\section*{Appendix: Heat capacity anomaly of a cooperative two-state liquid}

\subsection*{Model, conventions and result}

A liquid consists of units, each of which is in one of two local states, A or B. The fraction of units in state B is $x$. All molar quantities refer to one mole of units, $R$ is the gas constant, and the pressure is fixed. The differences $\Delta H=H_B-H_A$ and $\Delta S=S_B-S_A$ between the pure states do not depend on temperature. The two pure states therefore have equal heat capacities.

Mixing the states adds the ideal entropy $-R[x\ln x+(1-x)\ln(1-x)]$ and the enthalpy $Wx(1-x)$, with $W$ independent of $T$ and $x$. A positive $W$ makes unlike pairs of units costly in enthalpy, so that each unit favours its own state in the others. This is the cooperativity of the model.

The excess heat capacity $C_{\rm ex}$ is the heat capacity of the liquid at internal equilibrium minus its value at frozen $x$. The frozen value is the common heat capacity of the pure states, because neither $\Delta H$ nor $W$ depends on temperature. The result is
\begin{equation}
C_{\rm ex}=\frac{h^2\,x(1-x)}{RT^2\left[1-\dfrac{2Wx(1-x)}{RT}\right]},\qquad h=\Delta H+W(1-2x).
\label{result}
\end{equation}
Here $x$ is the equilibrium fraction at temperature $T$. For $W>0$ and $\Delta H\neq0$, $C_{\rm ex}$ diverges at the liquid--liquid critical point
\begin{equation}
x=\tfrac12,\qquad T=T_c=\frac{W}{2R},
\label{critical}
\end{equation}
which the liquid reaches at the given pressure if $\Delta H/\Delta S=T_c$.

\subsection*{First derivation: the equilibrium fraction followed in temperature}

\paragraph{Equilibrium.} Relative to pure A, the molar Gibbs energy is
\begin{equation}
G(x,T)=x(\Delta H-T\Delta S)+Wx(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].
\label{gibbs}
\end{equation}
At fixed temperature and pressure the fraction $x$ minimises $G$. Setting the first derivative to zero gives
\begin{equation}
\Delta H-T\Delta S+W(1-2x)+RT\ln\frac{x}{1-x}=0.
\label{equilibrium}
\end{equation}
The second derivative is
\begin{equation}
\frac{\partial^2G}{\partial x^2}=\frac{RT}{x(1-x)}-2W=\frac{RT}{x(1-x)}\left[1-\frac{2Wx(1-x)}{RT}\right].
\label{curvature}
\end{equation}
The bracket in the result is thus the curvature of $G$ divided by its value for $W=0$.

\paragraph{Shift of the fraction.} Equation \eqref{equilibrium} holds at every temperature along the equilibrium path. Its total derivative with respect to $T$ therefore vanishes:
\begin{equation}
-\Delta S+R\ln\frac{x}{1-x}+\left[\frac{RT}{x(1-x)}-2W\right]\frac{dx}{dT}=0.
\label{total}
\end{equation}
Dividing \eqref{equilibrium} by $T$ and rearranging gives
\begin{equation}
-\Delta S+R\ln\frac{x}{1-x}=-\frac{\Delta H+W(1-2x)}{T}=-\frac hT.
\label{eliminate}
\end{equation}
Insertion into \eqref{total} yields
\begin{equation}
\frac{dx}{dT}=\frac{h\,x(1-x)}{RT^2\left[1-2Wx(1-x)/(RT)\right]}.
\label{slope}
\end{equation}

\paragraph{Heat capacity.} The enthalpy relative to pure A is $H_{\rm ex}=x\Delta H+Wx(1-x)$, and its derivative with respect to $x$ is $h$. Since $H_{\rm ex}$ depends on temperature through $x$ alone,
\begin{equation}
C_{\rm ex}=\frac{dH_{\rm ex}}{dT}=h\,\frac{dx}{dT}.
\end{equation}
With \eqref{slope} this is \eqref{result}. One factor $h$ comes from the shift of the equilibrium and the other from the enthalpy absorbed per unit of shift.

\paragraph{Where the bracket can vanish.} A divergence at a minimum of $G$ requires zero curvature there. The third derivative is
\begin{equation}
\frac{\partial^3G}{\partial x^3}=\frac{RT(2x-1)}{x^2(1-x)^2}.
\end{equation}
If the first two derivatives vanish at $x\neq\frac12$, the third does not, and the point is an inflection rather than a minimum. A minimum with zero curvature therefore has $x=\frac12$, and \eqref{curvature} then gives $T=W/(2R)$. The fourth derivative at this point is $32RT>0$, which confirms the minimum.

At $x=\frac12$ the equilibrium condition \eqref{equilibrium} reduces to $\Delta H=T\Delta S$, so the liquid passes this composition at
\begin{equation}
T_0=\frac{\Delta H}{\Delta S}.
\end{equation}
The divergence thus needs $T_0=T_c$. At $x=\frac12$ the enthalpy $h$ equals $\Delta H$, so the numerator stays finite and nonzero for $\Delta H\neq0$.

The position of $T_0$ relative to $T_c$ decides the kind of transformation. At $T=T_0$ the function $G$ is symmetric about $x=\frac12$, where its curvature is $4R(T_0-T_c)$. For $T_0<T_c$ the midpoint is a maximum between two equally deep minima, and two liquids coexist. For $T_0>T_c$ the function is convex, since $x(1-x)\le\frac14$, and one liquid changes continuously. If pressure shifts $T_0$ while $W$ stays fixed, the line of coexistence ends where $T_0=T_c$. This end is the critical point \eqref{critical}.

For $T_0>T_c$ the heat capacity at the midpoint is finite:
\begin{equation}
C_{\rm ex}(T_0)=\frac{(\Delta H)^2}{4RT_0(T_0-T_c)}.
\label{midpoint}
\end{equation}

\paragraph{Approach to the critical point.} Let $T_0=T_c$, $x=\frac12+m$ and $\tau=(T-T_c)/T_c$. Division of \eqref{equilibrium} by $RT_c$ and expansion of the logarithm, $\ln[x/(1-x)]=4m+\frac{16}{3}m^3+\dots$, give
\begin{equation}
-\frac{\Delta S}{R}\tau+4\tau m+\frac{16}{3}(1+\tau)m^3+\dots=0.
\end{equation}
The leading balance is $m^3=3\Delta S\,\tau/(16R)$. The term $4\tau m$ is then of order $|\tau|^{4/3}$ and drops out as $\tau\to0$. Differentiation of $m$ and multiplication by $h\to\Delta H=T_c\Delta S$ give, for $\Delta S>0$,
\begin{equation}
\frac{C_{\rm ex}}{R}\to\frac13\left(\frac{3}{16}\right)^{1/3}\left(\frac{\Delta S}{R}\right)^{4/3}|\tau|^{-2/3}.
\label{exponent}
\end{equation}

\subsection*{Second derivation: enthalpy fluctuations at one temperature}

\paragraph{Partition function.} Consider $N$ units at fixed temperature and pressure, with $\beta=1/(k_BT)$. A unit in state B has the enthalpy $\varepsilon$ relative to A and $g$ times as many internal states. Every unlike pair, whatever its distance, costs the enthalpy $w/N$. With $n$ units in B there are $n(N-n)$ unlike pairs, and the enthalpy is
\begin{equation}
E_n=n\varepsilon+\frac wN\,n(N-n).
\end{equation}
The molar parameters are $\Delta H=N_A\varepsilon$, $\Delta S=R\ln g$ and $W=N_Aw$. All other degrees of freedom contribute a factor independent of $n$, which belongs to the background heat capacity. The remaining partition function is
\begin{equation}
Z=\sum_{n=0}^{N}\binom Nn g^n e^{-\beta E_n}.
\label{partition}
\end{equation}

\paragraph{Fluctuation formula.} The mean enthalpy is $\langle E\rangle=-\partial\ln Z/\partial\beta$. A second derivative gives $\partial\langle E\rangle/\partial\beta=-(\langle E^2\rangle-\langle E\rangle^2)$. Since $d\beta/dT=-1/(k_BT^2)$, the excess heat capacity of the $N$ units is
\begin{equation}
C_N=\frac{\langle E^2\rangle-\langle E\rangle^2}{k_BT^2}.
\label{fluctuation}
\end{equation}
This route needs the spread of $n$ at a single temperature, and no derivative of $x$ with respect to $T$.

\paragraph{Spread of the number of B units.} Let $P_n$ be the probability of $n$ units in B. The ratio of neighbouring terms in \eqref{partition} is
\begin{equation}
\frac{P_{n+1}}{P_n}=\frac{N-n}{n+1}\,g\,\exp\left\{-\beta\left[\varepsilon+w\left(1-\frac{2n+1}{N}\right)\right]\right\}.
\end{equation}
For large $N$ and $x=n/N$ between 0 and 1, its logarithm becomes
\begin{equation}
\varphi(x)=\ln\frac{1-x}{x}+\ln g-\beta\varepsilon-\beta w(1-2x),
\label{phi}
\end{equation}
up to terms of order $1/N$. The probability is largest where $\varphi=0$, which fixes the mean fraction $x$ to leading order. The slope there is
\begin{equation}
\varphi'(x)=-\kappa,\qquad \kappa=\frac{1}{x(1-x)}-2\beta w.
\end{equation}
For $\beta w<2$, that is $T>T_c$, the slope is negative at every $x$ because $1/[x(1-x)]\ge4$. The distribution then has a single maximum. With $\delta n$ the distance from it, summing the logarithms of the ratios gives
\begin{equation}
\ln P_n=\text{const}-\frac{\kappa}{2N}(\delta n)^2+\dots
\end{equation}
This is a Gaussian of variance
\begin{equation}
\langle(\delta n)^2\rangle=\frac N\kappa=\frac{N\,x(1-x)}{1-2\beta w\,x(1-x)}.
\label{variance}
\end{equation}
The next term in $\ln P_n$ is of order $(\delta n)^3/N^2$. For $\delta n$ of order $\sqrt N$ it scales as $1/\sqrt N$ and vanishes in the limit of large $N$.

\paragraph{From number to enthalpy.} Around the maximum,
\begin{equation}
\delta E=\left[\varepsilon+w(1-2x)\right]\delta n-\frac wN(\delta n)^2.
\end{equation}
The first term is of order $\sqrt N$ and the second of order one. To leading order the enthalpy variance is therefore $[\varepsilon+w(1-2x)]^2N/\kappa$. The bracket is $h/N_A$. Multiplying \eqref{fluctuation} by $N_A/N$ converts it to one mole of units:
\begin{equation}
C_{\rm ex}=\frac{N_A}{N}\,\frac{1}{k_BT^2}\,\frac{h^2}{N_A^2}\,\frac N\kappa=\frac{h^2}{RT^2\kappa}.
\end{equation}
With $\beta w=W/(RT)$ this is \eqref{result}. Here the bracket measures how strongly cooperativity widens the distribution of $n$, and $h^2$ enters as the square of the enthalpy per exchanged unit.

\paragraph{Critical fluctuations.} As the critical point is approached from $T>T_c$, $\kappa$ tends to zero and the variance per unit diverges. At the point itself $\ln g=\beta\varepsilon$ and $\beta w=2$. With $m=x-\frac12$, the linear terms in \eqref{phi} cancel and $\varphi=-\frac{16}{3}m^3+\dots$. Summation over $n$ gives $\ln P_n=\text{const}-\frac43Nm^4+\dots$, and hence
\begin{equation}
\langle m^2\rangle=\frac{\int m^2e^{-4Nm^4/3}\,dm}{\int e^{-4Nm^4/3}\,dm}=\frac{\Gamma(3/4)}{\Gamma(1/4)}\sqrt{\frac{3}{4N}}
\label{quartic}
\end{equation}
to leading order in $N$. The heat capacity per unit is proportional to $N\langle m^2\rangle$ and so grows as $\sqrt N$. The divergence in \eqref{result} is the limit $N\to\infty$ of this growth.

\subsection*{What each route assumes}

Both routes take $\Delta H$, $\Delta S$ and $W$ as independent of temperature, the mixing entropy as ideal, and the liquid as homogeneous. Both also take the exchange between A and B as fast enough for $x$ to stay at equilibrium while the heat capacity is measured. If $x$ is frozen, $dx/dT=0$ and the excess term vanishes.

The first route assumes a smooth molar Gibbs energy of the form \eqref{gibbs} and a minimum of nonzero curvature. It needs no microscopic meaning of $W$ or $\Delta S$. It can therefore admit a mixing entropy beyond the ideal one, by the replacement $W=W_H-TW_S$ with constant $W_H$ and $W_S$. The steps \eqref{total} to \eqref{slope} then give
\begin{equation}
C_{\rm ex}=\frac{[\Delta H+W_H(1-2x)]^2\,x(1-x)}{RT^2\left[1-2(W_H-TW_S)x(1-x)/(RT)\right]}.
\label{entropic}
\end{equation}
The enthalpic part of $W$ enters the numerator, and the full free energy of mixing enters the bracket.

The second route assumes a microscopic model: independent internal states with a constant ratio $g$, and an equal coupling $w/N$ between all pairs. It assumes the canonical distribution at fixed pressure, large $N$, and a single maximum with $\kappa>0$. In return it yields the variance \eqref{variance} and the rounding of the divergence at finite $N$.

\subsection*{A model liquid of composition Ge$_{15}$Te$_{85}$}

The following numbers belong to a model liquid with the composition Ge$_{15}$Te$_{85}$ and assumed parameters. These are $\Delta H=$ 20000 J\,mol$^{-1}$, $\Delta S=$ 30 J\,mol$^{-1}$\,K$^{-1}$ and $W=$ 6000 J\,mol$^{-1}$, per mole of units, with an assumed 5 atoms in each unit.

The midpoint temperature is $T_0=$ 667 K, and $T_c=W/(2R)=$ 361 K. Since $T_0>T_c$, the model liquid changes continuously. Equation \eqref{midpoint} gives $C_{\rm ex}(T_0)=$ 59.0 J\,mol$^{-1}$\,K$^{-1}$.

To locate the maximum, \eqref{equilibrium} is solved for the temperature,
\begin{equation}
T(x)=\frac{\Delta H+W(1-2x)}{\Delta S-R\ln[x/(1-x)]},
\end{equation}
and \eqref{result} is maximised over $x$. The maximum lies at $x=$ 0.359 and $T=$ 623 K, below $T_0$, with $C_{\rm ex}=$ 71.9 J\,mol$^{-1}$\,K$^{-1}$. With atomic masses of 72.63 amu for Ge and 127.60 amu for Te, this corresponds to 120 J\,kg$^{-1}$\,K$^{-1}$.

The table compares the cooperative liquid with $W=0$ at the same $\Delta H$ and $\Delta S$. Heat capacities are in J\,mol$^{-1}$\,K$^{-1}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $x$ & $C_{\rm ex}$ & $C_{\rm ex}$ for $W=0$\\
\hline
580 & 0.229 & 60.9 & 33.3\\
640 & 0.416 & 69.6 & 29.2\\
700 & 0.587 & 42.8 & 24.4\\
\hline
\end{tabular}
\end{center}

At each listed temperature the coupling raises the excess heat capacity. At 700 K the sum \eqref{partition}, evaluated with \eqref{fluctuation}, gives 42.6 J\,mol$^{-1}$\,K$^{-1}$ for $N=$ 200 and 42.7 J\,mol$^{-1}$\,K$^{-1}$ for $N=$ 400. Twice the second value minus the first removes a correction proportional to $1/N$. The outcome, 42.8 J\,mol$^{-1}$\,K$^{-1}$, agrees with \eqref{result} to within one per cent.

The cooperative liquid, with $W=$ 6000 J\,mol$^{-1}$, has a taller and narrower peak in $C_{\rm ex}$ than the liquid with $W=0$, as the plot of \eqref{result} against temperature shows for $\Delta H=$ 20000 J\,mol$^{-1}$ and $\Delta S=$ 30 J\,mol$^{-1}$\,K$^{-1}$ in both. The curves cross on either side of the peak, so the coupling raises the excess heat capacity between the crossings and lowers it towards both ends of the plotted range. Both maxima lie below the midpoint temperature $T_0$.

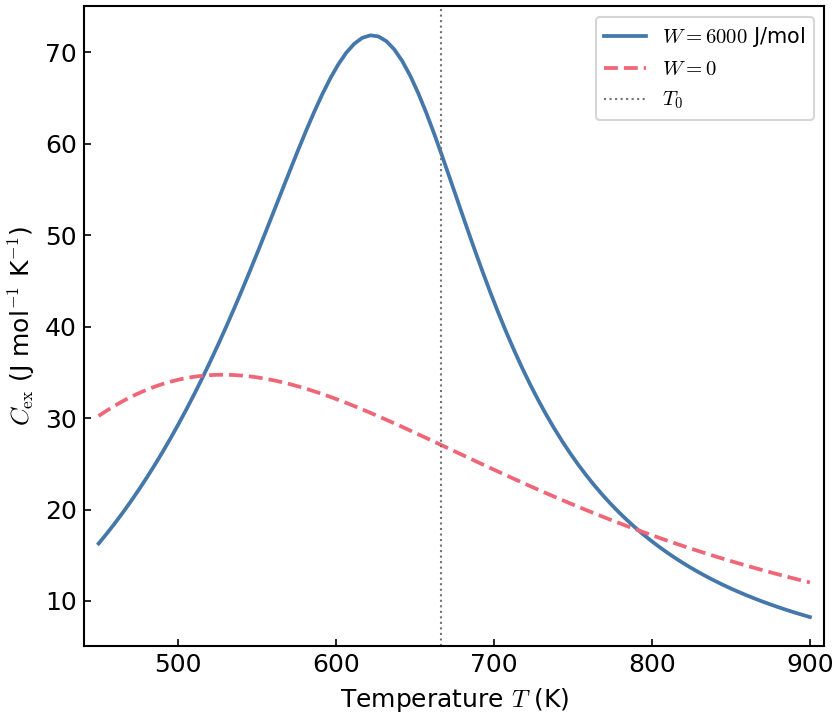

